\section{Critical F/C ratio for residue-free oxide cycles}

A fluorocarbon layer of composition $\mathrm{CF}_x$ lies on $\mathrm{SiO_2}$, and ion bombardment drives the reaction between them to completion. Here $x$ is the number of fluorine atoms per carbon atom in the layer, including any fluorine not bound to carbon. The premises are:
\begin{itemize}
\item all fluorine leaves as $\mathrm{SiF_4}$;
\item carbon leaves as $\mathrm{CO}$ or $\mathrm{CO_2}$, or stays as residue free of fluorine and oxygen;
\item the oxide is the sole oxygen source, until an external source is added explicitly;
\item oxygen not needed to remove carbon leaves as $\mathrm{O_2}$;
\item there is enough oxide to consume all the fluorine, and no sputtering of carbon.
\end{itemize}
These premises fix an atom balance. They do not fix the rate at which it is reached.

\subsection{Dimensional analysis and the balance}

Let $\Sigma_{\rm C}$ be the carbon areal density delivered in one cycle, $\Sigma_{\rm ox}$ the number of $\mathrm{SiO_2}$ units removed per area, and $\Sigma_{\rm R}$ the residual carbon per area. Each has the dimension of inverse area. Let $p$ be the mean number of oxygen atoms carried away per departing carbon atom, so that $p=1$ for $\mathrm{CO}$ and $p=2$ for $\mathrm{CO_2}$. Since $x$ and $p$ are pure numbers, dimensional analysis gives
\begin{equation}
\Sigma_{\rm ox}=\Sigma_{\rm C}\,g(x,p),\qquad
\Sigma_{\rm R}=\Sigma_{\rm C}\,f(x,p).
\end{equation}
Both areal densities are therefore proportional to the carbon dose at fixed $x$ and $p$.

Fluorine conservation requires $4\Sigma_{\rm ox}=x\Sigma_{\rm C}$, hence $g=x/4$. The oxide then releases $2g=x/2$ oxygen atoms per film carbon atom, which can remove at most $x/(2p)$ carbon atoms. The retained fraction is
\begin{equation}
f=\max\left(0,\,1-\frac{x}{x_c}\right),\qquad x_c=2p.
\end{equation}
Dividing by $g$ gives the carbon left per $\mathrm{SiO_2}$ removed,
\begin{equation}
\rho=\frac{\Sigma_{\rm R}}{\Sigma_{\rm ox}}
=\max\left(0,\,\frac4x-\frac2p\right).
\end{equation}
For the CO route this is $\rho=\max(0,4/x-2)$, with critical ratio $x_c=2$. For the $\mathrm{CO_2}$ route it is $\rho=\max(0,4/x-1)$, with $x_c=4$. Any mixture has $1\le p\le2$, so $x\ge2$ is necessary for residue-free removal by any combination of the two oxides of carbon.

The carbon left per $\mathrm{SiO_2}$ removed, $\rho$, is plotted against $x$ for the pure CO route ($p=1$) and the pure $\mathrm{CO_2}$ route ($p=2$), with the oxide as the sole oxygen source. Both curves fall as $x$ rises, but the CO curve reaches zero at $x=2$ and the $\mathrm{CO_2}$ curve only at $x=4$. Between these two ratios, only the $\mathrm{CO_2}$ route leaves a residue.

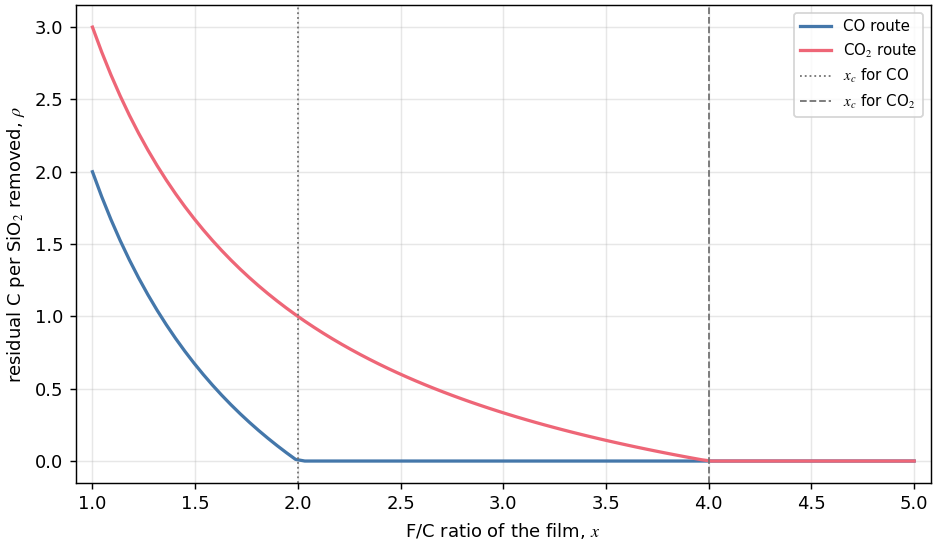

For $2\le x\le4$ a mixture can use all the oxygen and all the carbon:
\begin{equation}
\mathrm{SiO_2}+\frac4x\,\mathrm{CF}_x\rightarrow
\mathrm{SiF_4}+\left(\frac8x-2\right)\mathrm{CO}
+\left(2-\frac4x\right)\mathrm{CO_2}.
\end{equation}
Both product coefficients are non-negative in this interval. Its ends are the pure CO and pure $\mathrm{CO_2}$ reactions.

\subsection{Small, critical and large F/C ratio}

At fixed $p$ and small $x$,
\begin{equation}
\rho=\frac4x\left(1-\frac{x}{2p}\right),\qquad
f=1-\frac{x}{2p}.
\end{equation}
The leading term $4/x$ counts all the carbon that accompanies four fluorine atoms. The correction $-2/p$ is the carbon removed by the two oxygen atoms of one $\mathrm{SiO_2}$ unit. As $x\to0$, $\rho$ diverges while $f\to1$: the residue per deposited carbon stays bounded, but the amount of oxide removed vanishes.

Just below the critical ratio, put $x=2p-\delta$ with $\delta>0$. Then
\begin{equation}
\rho=\frac{4}{2p-\delta}-\frac2p
=\frac{\delta}{p^2}\left(1+\frac{\delta}{2p}+\cdots\right).
\end{equation}
The residue thus starts linearly, with slope $1/p^2$.

The crossover between the two leading forms is defined here as the ratio at which their absolute errors are equal. The form $4/x$ errs by $2/p$. The form $\delta/p^2$ errs by
\begin{equation}
\frac4x-\frac2p-\frac{\delta}{p^2}
=\frac{4\delta^2}{x x_c^2}.
\end{equation}
With $s=x/x_c$ and $2/p=4/x_c$, equality gives $(1-s)^2=s$. The root between 0 and 1 is
\begin{equation}
s_\times=\frac{3-\sqrt5}{2},
\end{equation}
or 0.382. The crossover lies at $x=$ 0.764 for CO and $x=$ 1.53 for $\mathrm{CO_2}$.

Above the critical ratio the carbon residue is zero and the spare oxygen per $\mathrm{SiO_2}$ removed is
\begin{equation}
\omega=2-\frac{4p}{x}.
\end{equation}
For $x=2p+\epsilon$ with small positive $\epsilon$, this becomes
\begin{equation}
\omega=\frac{\epsilon}{p}\left(1-\frac{\epsilon}{2p}+\cdots\right).
\end{equation}
For large $x$ the limit is $\omega=2$, with leading correction $-4p/x$. The leading forms $\epsilon/p$ and 2 have equal absolute errors when $\epsilon^2=4p^2$, which places this second crossover at $x=2x_c$.

\subsection{Product mixture}

Let a fraction $y$ of the departing carbon leave as $\mathrm{CO_2}$ and the rest as CO. Then $p=1+y$ and $x_c=2(1+y)$. For $x<2$ a residue remains at every $y$ from 0 to 1, and its two limits are
\begin{align}
\rho&=\frac4x-2+2y-2y^2+\cdots, && y\to0,\\
\rho&=\frac4x-1-\frac{1-y}{2}-\frac{(1-y)^2}{4}-\cdots, && y\to1.
\end{align}
A small $\mathrm{CO_2}$ fraction therefore adds two residual carbon atoms per $\mathrm{SiO_2}$ for each unit of $y$.

Kept to linear order, the expansions have absolute errors $2y^2/(1+y)$ and $(1-y)^2/[2(1+y)]$. These are equal at $2y=1-y$, so the crossover lies at $y=1/3$, whatever the value of $x$ below 2.

For $2<x<4$ the behaviour has a threshold: carbon is removed completely for $y\le x/2-1$, and a residue appears above that fraction. For $x\ge4$ no residue appears at any $y$.

\subsection{External oxygen}

Now let a source supply $u$ oxygen atoms per film carbon atom, all available for carbon removal at the same $p$, without changing the fluorine balance. The oxygen available per film carbon becomes $x/2+u$, so
\begin{equation}
f=\max\left(0,\,1-\frac{x}{2p}-\frac up\right),\qquad
x_c(u)=2(p-u)\quad(u<p).
\end{equation}
While a residue remains, the external oxygen lowers $\rho$ by $4u/(px)$, a correction linear in $u$. For $x<2p$ the residue vanishes at
\begin{equation}
u_c=p-\frac x2.
\end{equation}
For $u\ge p$ the external supply suffices at every positive $x$. The two oxygen supplies are equal at $u=x/2$. Setting $u_c=x/2$ gives $x=p$: below this ratio, a residue-free cycle needs more oxygen from outside than from the oxide. The same ratio marks $f=1/2$ in the absence of external oxygen.

\subsection{Film thickness and total etch depth}

Let $d_f$ be the film thickness, $n_{\rm C}$ its carbon number density, and $n_{\rm ox}$ the number density of $\mathrm{SiO_2}$ units. Since $\Sigma_{\rm C}=n_{\rm C}d_f$, the oxide depth removed per cycle is
\begin{equation}
d_{\rm ox}=\frac{x}{4}\,\frac{n_{\rm C}}{n_{\rm ox}}\,d_f.
\end{equation}
Suppose the residue is inert in later cycles, does not block them, and has carbon density $n_{\rm R}$. After a total oxide depth $D$ its thickness is
\begin{equation}
d_{\rm R}=\rho\,\frac{n_{\rm ox}}{n_{\rm R}}\,D.
\end{equation}
The film thickness has cancelled. Thinner films leave less carbon in each cycle but require proportionally more cycles for the same depth.

\subsection{Lateral spread of composition}

Let the local ratio be distributed uniformly between $\bar x-w$ and $\bar x+w$, with $0<w<\bar x$, equal carbon dose everywhere and no exchange of atoms between regions. Without external oxygen, the area average of $f$ for $|\bar x-x_c|\le w$ is
\begin{equation}
\langle f\rangle=\frac1{2w}\int_{\bar x-w}^{x_c}
\left(1-\frac{x}{x_c}\right)dx
=\frac{(x_c-\bar x+w)^2}{4wx_c}.
\end{equation}
For $\bar x\le x_c-w$ the average equals $1-\bar x/x_c$, as for a uniform film. For $\bar x\ge x_c+w$ it is zero. The crossover in $w$ is therefore at $w=|\bar x-x_c|$. When $w$ is much larger than this distance,
\begin{equation}
\langle f\rangle=\frac{w}{4x_c}+\frac{x_c-\bar x}{2x_c}+\cdots.
\end{equation}
A mean ratio equal to $x_c$ thus leaves a residue $w/(4x_c)$, and residue-free removal over the whole area requires $\bar x\ge x_c+w$.

\subsection{A film deposited from $\mathrm{C_4F_8}$}

Take a film with $x=$ 1.5 deposited from $\mathrm{C_4F_8}$. The precursor has F/C $=8/4=2$, which equals the critical ratio of the CO route; the film lies below it. Without external oxygen the balance gives the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & CO route & $\mathrm{CO_2}$ route\\
\hline
Critical ratio $x_c$ & 2 & 4\\
Residual C per $\mathrm{SiO_2}$, $\rho$ & 0.667 & 1.67\\
Retained carbon fraction, $f$ & 0.250 & 0.625\\
Reduced ratio, $x/x_c$ & 0.750 & 0.375\\
External O per film C needed, $u_c$ & 0.250 & 1.25\\
\hline
\end{tabular}
\end{center}

The reduced ratio lies above $s_\times$ for CO and below it for $\mathrm{CO_2}$. By the equal-error criterion, the first case belongs to the critical regime and the second to the small-$x$ regime. For CO the critical expansion gives $\rho=$ 0.500 at leading order and 0.625 with the first correction. For $\mathrm{CO_2}$ the small-$x$ form gives 2.67, and its correction $-1$ restores the tabulated value.

To convert these ratios to thicknesses, consider a model film with assumed thickness 0.5 nm and assumed carbon density 3 × 10²² cm$^{-3}$. The model oxide has an assumed density of 2 × 10²² $\mathrm{SiO_2}$ units per cm$^3$, and the residue an assumed carbon density of 10²³ cm$^{-3}$. One cycle then delivers 1.50 × 10¹⁵ carbon atoms per cm$^2$ and removes 0.281 nm of oxide. By the CO route it leaves 3.75 × 10¹⁴ carbon atoms per cm$^2$. After 10 nm of oxide has been removed, the model residue is 1.33 nm thick for CO and 3.33 nm for $\mathrm{CO_2}$.

With an assumed composition half-width $w=$ 0.2, the whole distribution stays below both critical ratios, so the average retained fractions equal those in the table. If the mean were raised to 2 at the same half-width, the CO route would still retain a fraction 0.0250 of the carbon. Residue-free removal over the whole area would require a mean ratio of at least 2.20.